# A finite-difference stencil as a tight-binding band

In a tight-binding band, the group velocity rises linearly at small $k$, bends over and vanishes at the zone boundary $\pi/a$, where $a$ is the lattice constant. A centred fourth-order derivative stencil $D$ on a grid of spacing $h$ does the same: it replaces the factor $k$ of true differentiation by

$$k_{\rm eff}=\frac{8\sin kh-\sin 2kh}{6h}.$$

Here both derivatives act on a one-dimensional model PAW projector, $p=(1-u^2)^4$ for $|u|<1$ and zero outside, with $u=x/(1.3\ \text{bohr})$.

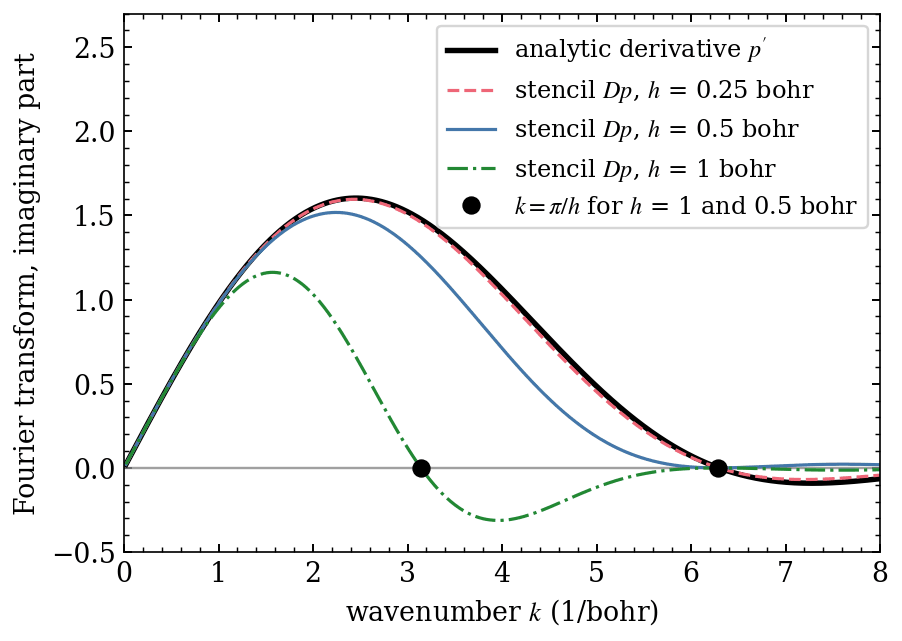

**What carries over.** Only the product $kh$ sets the fractional error. Divide the green curve by the black one at $k=2$, then the blue by the black at $k=4$. Both ratios are about two thirds, because $kh=2$ in each case. Halving the spacing doubles the wavenumber at which a given fraction of the derivative is lost.

The zone boundary survives too. At the left-hand dot the green curve vanishes although the black one is still large, so this zero belongs to the stencil. At the right-hand dot the projector's own spectrum also passes almost through zero. The blue curve therefore changes sign twice in nearly the same place, and emerges on the opposite side of the axis from the black.

**What changes.** For a Bloch electron, $k$ and $k-2\pi/a$ label the same state. For a projector defined at every $x$, they are different waves, which only sampling makes indistinguishable. With $h=1$ bohr, a wave at $k=4$ looks on the grid like one at $4-2\pi\approx-2.3$ per bohr. The stencil differentiates that alias, hence the green curve's reversed sign.

**What this means for forces.** Moving an atom shifts $p$ continuously across fixed grid points, so the gradient of the computed energy needs the sampled analytic $p'$. Applying $D$ to the orbital instead is equivalent, by summation by parts, to using $Dp$. Refining $h$ brings the two recipes together; using $p'$ gives the gradient of that grid's energy at any spacing, including the energy's own grid error.